Concentration scaling of accelerated chemical-filter life tests

Conventions. Gas carrying one contaminant flows through a flat layer of adsorbent medium of thickness L. C is the contaminant mass per volume of gas in the feed, and c is the same quantity at a point inside the layer. The uptake q is the contaminant mass held per mass of adsorbent, ρ is the adsorbent mass per volume of layer, and ε, with 0 < ε < 1, is the gas volume per volume of layer. The superficial velocity u is the gas flow divided by the area of the medium. In a pleated filter this is the unfolded area, not the area of the frame.

Premises. The layer is clean at the start. Feed concentration, flow, temperature and humidity are constant, and the flow is uniform over the medium. The contaminant is dilute enough to leave u unchanged. Gas and adsorbent are in local equilibrium, and there is no mixing along the flow.

Problem 1. The life of a layer with a sharp front

Behind a sharp front the gas has the feed concentration C and the adsorbent has the uptake q(C). Ahead of the front both are free of contaminant. Find the speed v of the front and the time t at which it reaches the outlet. What share of t is due to the gas held in the layer?

Solution. Consider a unit area of medium. During a time dt the feed brings in the mass u C dt, and nothing leaves, because the gas ahead of the front is clean. The front advances by v dt, and the newly loaded slice stores (ρq + εC) v dt. Equating the two masses gives

v = u C / (ρq + εC).

The life is L/v:

t = (L/u) (ρq/C + ε).

The second term is the gas holdup. Its share of the life is εL/(ut), which is less than L/(ut) because ε < 1. When this share is neglected,

t = ρ L q(C) / (u C).

Problem 2. Why the front is sharp

Let the equilibrium uptake follow the Freundlich law q = k c^n with 0 < n < 1, where k is the Freundlich coefficient kF and carries the units of c^(−n). Show that a spread front steepens and that a sharp one persists.

Solution. Conservation of contaminant at each depth z requires

∂(εc + ρq)/∂t + u ∂c/∂z = 0.

Since q depends on c alone, the first term equals (ε + ρ dq/dc) ∂c/∂t. A point of fixed concentration c therefore travels at the speed

w(c) = u / (ε + ρ n k c^(n−1)).

Differentiation gives

dw/dc = u ρ n (1 − n) k c^(n−2) / (ε + ρ n k c^(n−1))²,

which is positive for 0 < n < 1. In a spread front the higher concentrations lie upstream. They move faster, so they close on the lower ones and the front steepens into a jump.

To see that the jump persists, average 1/w over the concentrations that it spans:

(1/C) ∫₀^C dc/w(c) = (ε + ρ k C^(n−1))/u = 1/v.

The last equality is the front speed of Problem 1 with q = k C^n. Because 1/w falls as c rises, its average exceeds its value at c = C. Hence v < w(C). At the other end, c^(n−1) grows without bound as c → 0, so w → 0. Thus

0 < v < w(C).

Concentrations just behind the jump run into it, and the jump overtakes the traces ahead of it. The sharp front assumed in Problem 1 is therefore the one that these premises produce.

Problem 3. The scaling law

Two identical layers run at the same u, temperature and humidity, one at a test concentration C_test and one at a lower concentration C_use. Neglect holdup. Find the ratio of their lives and compare it with the inverse-concentration rule t_use/t_test = C_test/C_use.

Solution. Inserting q = k C^n into the life of Problem 1 gives

t = ρ L k C^(n−1) / u.

The factors ρ, L, k and u are common to both layers and cancel in the ratio:

t_use/t_test = (C_test/C_use)^(1−n).

Write r = C_test/C_use > 1. Since 0 < 1 − n < 1,

1 < r^(1−n) < r.

The life in use is longer than in the test, but shorter than the inverse-concentration rule predicts. That rule overstates the life by the factor r/r^(1−n) = r^n.

The same factor appears in the uptake, because q(C_test)/q(C_use) = r^n. The inverse-concentration rule assumes that the adsorbent takes up as much at C_use as at C_test. The Freundlich law gives it less.

Problem 4. Finding the exponent from two tests

Tests at C₁ and C₂, with C₁ > C₂ > C_use, give the lives t₁ and t₂. Find n and t_use without knowing k, ρ, L or u. Then find the range of t_use if each true test life lies between (1 − δ) and (1 + δ) times its reading, with 0 < δ < 1.

Solution. The scaling law applied to the two tests reads t₂/t₁ = (C₁/C₂)^(1−n). Taking logarithms,

n = 1 − ln(t₂/t₁)/ln(C₁/C₂).

The condition 0 < n < 1 is equivalent to 1 < t₂/t₁ < C₁/C₂, which checks the readings against the model. Extrapolation from the second test gives

t_use = t₂ (C₂/C_use)^(1−n).

To expose the effect of the readings, define

s = ln(C₂/C_use)/ln(C₁/C₂).

Then (C₂/C_use)^(1−n) = (C₁/C₂)^(s(1−n)) = (t₂/t₁)^s, and

t_use = t₂^(1+s) / t₁^s.

This rises with t₂ and falls with t₁. The lowest value belongs to the smallest t₂ with the largest t₁, and the highest value to the opposite pair:

lowest: t_use (1 − δ)^(1+s)/(1 + δ)^s,
highest: t_use (1 + δ)^(1+s)/(1 − δ)^s.

Here t_use is the value computed from the readings themselves. At fixed C₂ and C_use, a larger C₁ reduces s and narrows this range.

Problem 5. N-methylpyrrolidone on a pleated carbon filter

A model pleated carbon filter is to remove N-methylpyrrolidone vapour at 0.02 mg/m³. Two accelerated tests on identical filters are given as model data:

Test 1: C₁ = 5 mg/m³, life t₁ = 150 h.
Test 2: C₂ = 1 mg/m³, life t₂ = 460 h.

The assumed parameters are a gas flow of 0.5 m³/s, an unfolded medium area of 10 m², a medium thickness of 2 mm and a carbon density of 400 kg/m³ of medium. Each reading is assumed to be correct within the fraction δ = 0.05. The Freundlich law is assumed to hold with the same k and n from C₁ down to C_use, and the flow, temperature and humidity in use are those of the tests. Find the life in use, and compare it with the inverse-concentration rule.

Solution. First check the holdup. The velocity through the medium is u = 5 cm/s. In test 1, the shorter of the two, the holdup share of the life is below L/(ut₁) = 7.4 × 10⁻⁸. It is smaller still for longer lives, so holdup is dropped.

The ratio of lives is t₂/t₁ = 3.07, between 1 and C₁/C₂ = 5, as the model requires. The exponent is

n = 1 − ln(3.07)/ln(5) = 0.304.

From test 2 the concentration falls by the factor C₂/C_use = 50, and the life grows by the factor 15.2. Hence

t_use = 7010 h = 292 days.

Starting from test 1 gives the same life, because n was fitted to both tests.

The inverse-concentration rule gives 1560 days from test 1 and 958 days from test 2. The two predictions differ because the products C₁t₁ and C₂t₂ differ, which contradicts the constant uptake that the rule assumes. Relative to the scaling law, they are too long by the factors 5.35 and 3.28.

The scaling law climbs less steeply towards low concentration than the two parallel lines of the inverse-concentration rule, and only the scaling law passes through both tests. The curves give the life against the feed concentration, from C₁ at the right edge down to C_use = 0.02 mg/m³ at the left, with the flow, temperature and humidity of the tests held fixed. Each inverse-concentration line meets the scaling law at its own test and lies further above it the lower the concentration falls below that of the test.

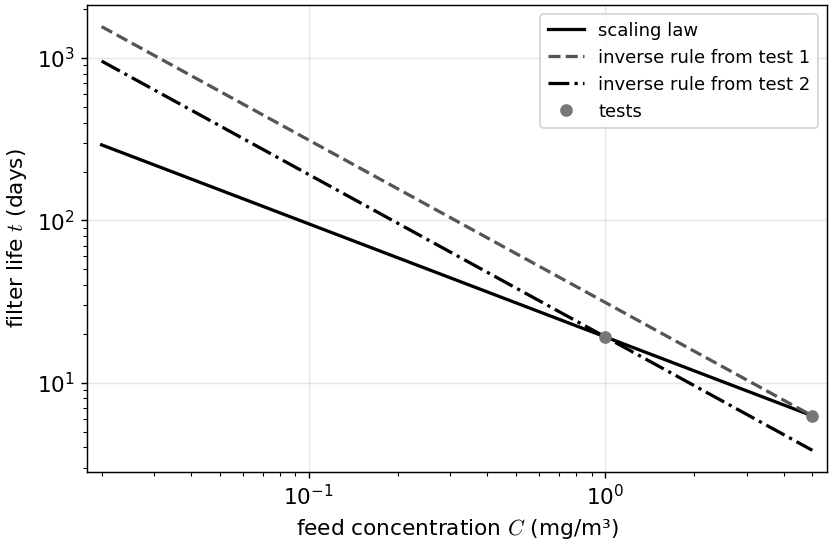

The uptakes show the cause. From q = uCt/(ρL), the carbon holds 0.169 of its own mass at the end of test 1 and 0.103 at the end of test 2. At the concentration of use it holds 0.0315 when the front reaches the outlet.

For the reading errors, s = 2.43. The life in use then lies between 218 and 391 days. A replacement interval that allows for the stated errors is therefore at most 218 days. Even the upper end of the range lies below the shorter inverse-concentration prediction after t₂ is lowered by its full error, which leaves 910 days. Within this model, the reading errors cannot account for the gap between the two rules.